\noindent\textbf{Result.} Two electrons in the $1s$ shell of a nucleus of charge $Z$ have a Breit energy of $+\alpha^2Z^3/4$ hartree at leading order in $Z\alpha$. The retardation part of the Breit interaction contributes nothing to it, and the binding energy of a $1s$ electron falls by the full amount.

\medskip
\noindent\textbf{Conventions and premises.} Hartree atomic units are used, so $c=1/\alpha$. Bold $\boldsymbol\alpha$ denotes Dirac matrices and plain $\alpha$ the fine-structure constant. The nucleus is a fixed point charge with $Z\alpha<1$. Both electrons occupy the $1s$ orbital of the bare nucleus, and the interaction between them is taken to first order. With $\mathbf r_{12}=\mathbf r_1-\mathbf r_2$ and $\mathbf n=\mathbf r_{12}/r_{12}$, the Breit operator is
\begin{equation}
B=-\frac{1}{2r_{12}}\left[\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2+(\boldsymbol\alpha_1\cdot\mathbf n)(\boldsymbol\alpha_2\cdot\mathbf n)\right].
\label{breit}
\end{equation}

\subsection*{Margin 1. At the words ``an $s$ electron carries a current''}

\textbf{Problem 1.} An $s$ orbital has no orbital angular momentum. Find the velocity density $\psi^\dagger\boldsymbol\alpha\psi$ of the Dirac $1s$ state that enters the Breit energy.

\textbf{Solution.} With a two-component spinor $\chi$ and $\gamma=\sqrt{1-Z^2\alpha^2}$, the $1s$ state is
\begin{equation}
\psi=\frac{1}{\sqrt{4\pi}}\begin{pmatrix} g\,\chi\\ i f\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\chi\end{pmatrix},\qquad
\begin{aligned} g&=N\sqrt{1+\gamma}\;r^{\gamma-1}e^{-Zr},\\ f&=N\sqrt{1-\gamma}\;r^{\gamma-1}e^{-Zr}.\end{aligned}
\end{equation}
The matrices $\boldsymbol\alpha$ couple upper and lower components through $\boldsymbol\sigma$. The two cross terms carry opposite signs, because complex conjugation reverses the factor $i$, and they combine into a commutator:
\begin{equation}
\psi^\dagger\alpha_i\psi=\frac{i\,gf}{4\pi}\,\chi^\dagger[\sigma_i,\boldsymbol\sigma\cdot\hat{\mathbf r}]\chi
=-\frac{gf}{2\pi}\,\chi^\dagger(\hat{\mathbf r}\times\boldsymbol\sigma)_i\,\chi .
\end{equation}
Both radial functions have the same shape, so $gf=N^2\sqrt{1-\gamma^2}\,r^{2\gamma-2}e^{-2Zr}$ and $g^2+f^2=2N^2r^{2\gamma-2}e^{-2Zr}$. Since $\sqrt{1-\gamma^2}=Z\alpha$, it follows that $gf=\tfrac12Z\alpha\,(g^2+f^2)$. With the density $\rho=(g^2+f^2)/4\pi$, the current operator in spin space is
\begin{equation}
\mathbf j(\mathbf r)=-Z\alpha\,\rho(r)\;\hat{\mathbf r}\times\boldsymbol\sigma .
\label{current}
\end{equation}
The current circulates around the spin direction and has no radial component. The same formula gives the transition current between the two spin states, when $\boldsymbol\sigma$ is read as its off-diagonal matrix element.

\subsection*{Margin 2. At the words ``retardation does not contribute''}

\textbf{Problem 2.} Split $B$ into the Gaunt part $-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2/r_{12}$ and a remainder, the retardation part. Show that the remainder vanishes for the $1s^2$ pair.

\textbf{Solution.} Subtracting the Gaunt part from (\ref{breit}) leaves
\begin{equation}
B_{\rm ret}=\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2-(\boldsymbol\alpha_1\cdot\mathbf n)(\boldsymbol\alpha_2\cdot\mathbf n)}{2r_{12}} .
\end{equation}
The second derivatives of a distance are $\partial_i\partial_j r=(\delta_{ij}-n_in_j)/r$. A derivative with respect to $\mathbf r_2$ brings a minus sign relative to one with respect to $\mathbf r_1$, so
\begin{equation}
B_{\rm ret}=-\frac12\sum_{ij}\alpha_{1i}\,\alpha_{2j}\,\frac{\partial^2 r_{12}}{\partial r_{1i}\,\partial r_{2j}} .
\end{equation}
A matrix element of this operator contains one current for each electron. Two integrations by parts move the derivatives onto the currents:
\begin{equation}
\langle B_{\rm ret}\rangle=-\frac12\int\!\!\int(\nabla_1\cdot\mathbf j_1)(\nabla_2\cdot\mathbf j_2)\,r_{12}\,d^3r_1\,d^3r_2 .
\end{equation}
The surface terms at infinity vanish because $\rho$ decays exponentially. Those on a small sphere around the nucleus vanish because $\mathbf j$ has no radial component.

The current (\ref{current}) has the form $h(r)\,\mathbf r\times\mathbf s$ with a constant vector $\mathbf s$. Its divergence is $\nabla h\cdot(\mathbf r\times\mathbf s)+h\,\nabla\cdot(\mathbf r\times\mathbf s)$. The first term vanishes because $\nabla h$ is parallel to $\mathbf r$, the second because $\mathbf r\times\mathbf s$ is a rigid rotation field. Hence $\langle B_{\rm ret}\rangle=0$ in the direct and in the exchange matrix element.

The frequency of the exchanged photon gives no further term at this order. In the first-order energy that frequency is the energy difference of the orbitals joined by a current. It is zero in the direct element, and it is zero in the exchange element because the two $1s$ spin states are degenerate.

\subsection*{Margin 3. At the words ``the magnetic energy is positive''}

\textbf{Problem 3.} Evaluate the Gaunt part for the antisymmetric $1s^2$ state and determine its sign.

\textbf{Solution.} The determinant of the two $1s$ spinors is the common orbital factor applied to the spin singlet. Exchange is therefore included once spin averages are taken in the singlet, where $\langle\sigma_{1i}\sigma_{2j}\rangle=-\delta_{ij}$. With $\theta$ the angle between $\mathbf r_1$ and $\mathbf r_2$,
\begin{equation}
\langle(\hat{\mathbf r}_1\times\boldsymbol\sigma_1)\cdot(\hat{\mathbf r}_2\times\boldsymbol\sigma_2)\rangle
=\cos\theta\,\langle\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\rangle-\langle(\hat{\mathbf r}_1\cdot\boldsymbol\sigma_2)(\boldsymbol\sigma_1\cdot\hat{\mathbf r}_2)\rangle
=-2\cos\theta .
\label{singlet}
\end{equation}
The minus sign of the Gaunt operator turns this into a positive weight:
\begin{equation}
E_B=2(Z\alpha)^2\int\!\!\int\rho(r_1)\rho(r_2)\,\frac{\cos\theta}{r_{12}}\,d^3r_1\,d^3r_2 .
\end{equation}
In the expansion $1/r_{12}=\sum_l (r_<^l/r_>^{l+1})P_l(\cos\theta)$ the factor $\cos\theta=P_1$ selects $l=1$, and the average of $P_1^2$ over angles is $1/3$. With the normalised radial density $w(r)=4\pi r^2\rho(r)$,
\begin{equation}
E_B=\frac23(Z\alpha)^2\int_0^\infty\!\!\int_0^\infty w(r_1)\,w(r_2)\,\frac{r_<}{r_>^2}\,dr_1\,dr_2 .
\label{radial}
\end{equation}
Every factor of the integrand is positive, so $E_B>0$ for all $0<Z\alpha<1$. Opposite spins produce opposite circulations, and the velocity-velocity energy $-\mathbf v_1\cdot\mathbf v_2/r_{12}$ is positive for opposed velocities.

\emph{Second route to Problem 2.} The singlet average also shows the loss of the retardation part for each pair of radii separately. From $(\hat{\mathbf r}_k\times\boldsymbol\sigma_k)\cdot\mathbf r_{12}=\boldsymbol\sigma_k\cdot(\mathbf r_{12}\times\hat{\mathbf r}_k)$, the average of the product for $k=1,2$ is $-r_1r_2\sin^2\theta$. With $u=\cos\theta$ the angular integral of the retardation part is proportional to
\begin{equation}
\int_{-1}^{1}\left[-\frac{2u}{r_{12}}+\frac{r_1r_2(1-u^2)}{r_{12}^3}\right]du=0 .
\end{equation}
The two terms cancel after an integration by parts, because $d(1/r_{12})/du=r_1r_2/r_{12}^3$ and $1-u^2$ vanishes at both ends.

\subsection*{Margin 4. At the words ``reduces to $2\pi\alpha^2\delta(\mathbf r_{12})$''}

\textbf{Problem 4.} Derive the contact form at leading order in $Z\alpha$, and explain why the coefficient is $2\pi$ although the spin-spin contact operator carries $8\pi/3$. Evaluate the energy.

\textbf{Solution.} At leading order $\gamma\to1$ and $\rho=Z^3e^{-2Zr}/\pi$. Then $\nabla\rho=-2Z\rho\,\hat{\mathbf r}$, and (\ref{current}) becomes the curl of a spin density:
\begin{equation}
\mathbf j=\frac{\alpha}{2}\,\nabla\rho\times\boldsymbol\sigma=\frac{\alpha}{2}\,\nabla\times(\rho\,\boldsymbol\sigma).
\end{equation}
The Gaunt energy now contains the tensor
\begin{equation}
M_{ij}=\int\!\!\int\frac{\partial_i\rho(r_1)\,\partial_j\rho(r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .
\end{equation}
Because $\rho$ is spherical, $M_{ij}=\tfrac13M\delta_{ij}$ with $M=\sum_iM_{ii}$. Integrating by parts and using $\nabla_1\cdot\nabla_2(1/r_{12})=4\pi\delta(\mathbf r_{12})$ gives
\begin{equation}
M=4\pi\int\rho^2\,d^3r .
\end{equation}
The vector identity used in (\ref{singlet}) leaves the spin factor $(1-\tfrac13)\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$. With $\mathbf s=\boldsymbol\sigma/2$,
\begin{equation}
E_B=-\frac{\alpha^2}{4}\cdot\frac23\,\langle\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\rangle\,M
=-\frac{8\pi\alpha^2}{3}\,\langle\mathbf s_1\cdot\mathbf s_2\rangle\int\rho^2\,d^3r .
\end{equation}
The singlet has $\langle\mathbf s_1\cdot\mathbf s_2\rangle=-3/4$, which converts $-8\pi/3$ into $+2\pi$. For the orbital product the mean value of $\delta(\mathbf r_{12})$ is $\int\rho^2\,d^3r$, so
\begin{equation}
E_B=2\pi\alpha^2\langle\delta(\mathbf r_{12})\rangle,\qquad
\langle\delta(\mathbf r_{12})\rangle=\frac{4Z^6}{\pi}\int_0^\infty r^2e^{-4Zr}\,dr=\frac{Z^3}{8\pi}.
\end{equation}
The product is the stated result,
\begin{equation}
E_B=\frac{\alpha^2Z^3}{4}\ \text{hartree}.
\label{leading}
\end{equation}

\emph{Why a coefficient $\pi\alpha^2$ can also appear.} An electron with potential energy $V$ has the Foldy--Wouthuysen Darwin operator $(\alpha^2/8)\nabla^2V$. For $V=1/r_{12}$ each electron contributes $-\tfrac12\pi\alpha^2\delta(\mathbf r_{12})$, and the pair contributes $-\pi\alpha^2\delta(\mathbf r_{12})$. This term belongs to the Coulomb repulsion. Added to the Breit term it gives $+\pi\alpha^2\delta(\mathbf r_{12})$, of which the share of $B$ is still $+2\pi\alpha^2\delta(\mathbf r_{12})$.

\subsection*{Margin 5. At the words ``at leading order''}

\textbf{Problem 5.} Keep the full Dirac density in (\ref{radial}), reduce the double integral to a single one, and find the first relative correction to (\ref{leading}).

\textbf{Solution.} The normalised density is
\begin{equation}
w(r)=\frac{(2Z)^{2\gamma+1}}{\Gamma(2\gamma+1)}\,r^{2\gamma}e^{-2Zr}.
\end{equation}
Take the new variables $S=2Z(r_1+r_2)$ and $u=r_</(r_1+r_2)$, with $0<u<\tfrac12$. The two orderings of the radii give a factor 2, and the integral over $S$ gives $\Gamma(4\gamma+1)$. Hence
\begin{equation}
E_B=\frac43\,\alpha^2Z^3J(\gamma),\qquad
J(\gamma)=\frac{2\,\Gamma(4\gamma+1)}{\Gamma(2\gamma+1)^2}\int_0^{1/2}u^{2\gamma+1}(1-u)^{2\gamma-2}\,du .
\label{full}
\end{equation}
At $\gamma=1$ the integral is $\int_0^{1/2}u^3du=1/64$ and $J=3/16$, which returns (\ref{leading}).

For the correction, differentiate $\ln J$ at $\gamma=1$. The gamma functions contribute $4[\psi(5)-\psi(3)]=7/3$, where $\psi$ is the digamma function. The integral contributes
\begin{equation}
64\int_0^{1/2}2u^3\ln[u(1-u)]\,du=28\ln2-\frac{67}{3}.
\end{equation}
The sum is $28\ln2-20$. Since $\gamma=1-\tfrac12(Z\alpha)^2+\dots$, the energy is
\begin{equation}
E_B=\frac{\alpha^2Z^3}{4}\left[1+(10-14\ln2)(Z\alpha)^2+\dots\right].
\label{series}
\end{equation}
The coefficient $10-14\ln2$ equals 0.296. It is positive, so the first correction increases the Breit energy.

The full Dirac density (\ref{full}) is compared with the first correction in (\ref{series}) by plotting the relative increase of $E_B$ over (\ref{leading}) that each gives, as a function of $Z$ for a point nucleus. The two curves nearly coincide for light nuclei; for heavy ones the full result rises clearly above the first correction, which then underestimates the increase.

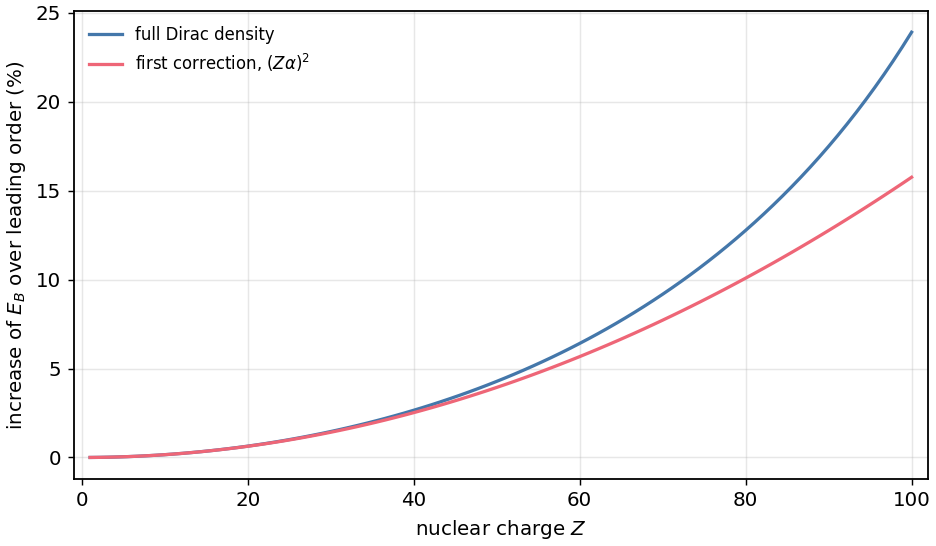

\subsection*{Margin 6. At the words ``lowers the binding, as the Lamb shift does''}

\textbf{Problem 6.} Convert the pair energy into a change of the $1s$ binding energy. Compare its sign and size with the Lamb shift of one $1s$ electron,
\begin{equation}
E_L=\frac{\alpha}{\pi}(Z\alpha)^4F(Z\alpha)\,mc^2,\qquad F>0,
\end{equation}
where the positive sign of $F$ is a premise and both electrons are assigned the Lamb shift of the bare nuclear field.

\textbf{Solution.} The binding energy is the energy needed to remove one electron, $I=E(1s)-E(1s^2)$. The electron left behind has no partner and therefore no Breit energy. The removal takes away the whole pair energy:
\begin{equation}
\Delta I_B=0-E_B=-\frac{\alpha^2Z^3}{4}\ \text{hartree}.
\end{equation}
Halving $E_B$ to obtain a share per electron would give half of this change.

The Lamb shift is a one-electron energy. It occurs twice in $E(1s^2)$ and once in $E(1s)$, so $\Delta I_L=E_L-2E_L=-E_L$. Both changes are negative: each effect raises the energy of the pair by more than that of the ion left behind, and each lowers the binding.

One hartree is $\alpha^2mc^2$, so at leading order the ratio of the two changes is
\begin{equation}
\frac{\Delta I_B}{\Delta I_L}=\frac{\alpha^4Z^3/4}{\alpha^5Z^4F/\pi}=\frac{\pi}{4\,Z\alpha\,F}.
\label{ratio}
\end{equation}
The Breit change is the larger one when $Z\alpha F<\pi/4$.

\subsection*{Margin 7. At the words ``for a heliumlike ion''}

\textbf{Problem 7.} Apply the results to the ground state of Fe$^{24+}$. Give the Breit shift of the K-shell binding energy at leading order and with the full Dirac density, and compare it with the Lamb shift for an assumed $F=2.5$.

\textbf{Solution.} Iron has $Z=26$, so the ion keeps two electrons, and its ground state is the $1s^2$ singlet treated above. The expansion parameter is $Z\alpha=$ 0.190, and $\gamma=$ 0.9818.

Equation (\ref{leading}) gives $E_B=$ 0.234 hartree, or 6.37 eV. The integral in (\ref{full}) gives $J=$ 0.1895 and $E_B=$ 6.44 eV. The full Dirac density thus raises the leading value by 1.09 \%. The first correction in (\ref{series}) alone amounts to 1.07 \%.

With the assumed $F$, the Lamb shift of one $1s$ electron in this model is 3.85 eV. The changes of the binding energy are:

\medskip
\begin{tabular}{lr}
Contribution & $\Delta I$ (eV)\\
\hline
Breit, leading order & −6.37\\
Breit, full Dirac density & −6.44\\
Lamb shift, assumed $F$ & −3.85\\
Breit (full density) plus Lamb & −10.3
\end{tabular}
\medskip

\noindent The leading-order ratio (\ref{ratio}) is 1.66, so in this model the Breit interaction lowers the K-shell binding by more than the Lamb shift does. The Breit entries do not depend on the assumed $F$. They hold to first order in the interaction between two electrons in the orbitals of a bare point nucleus.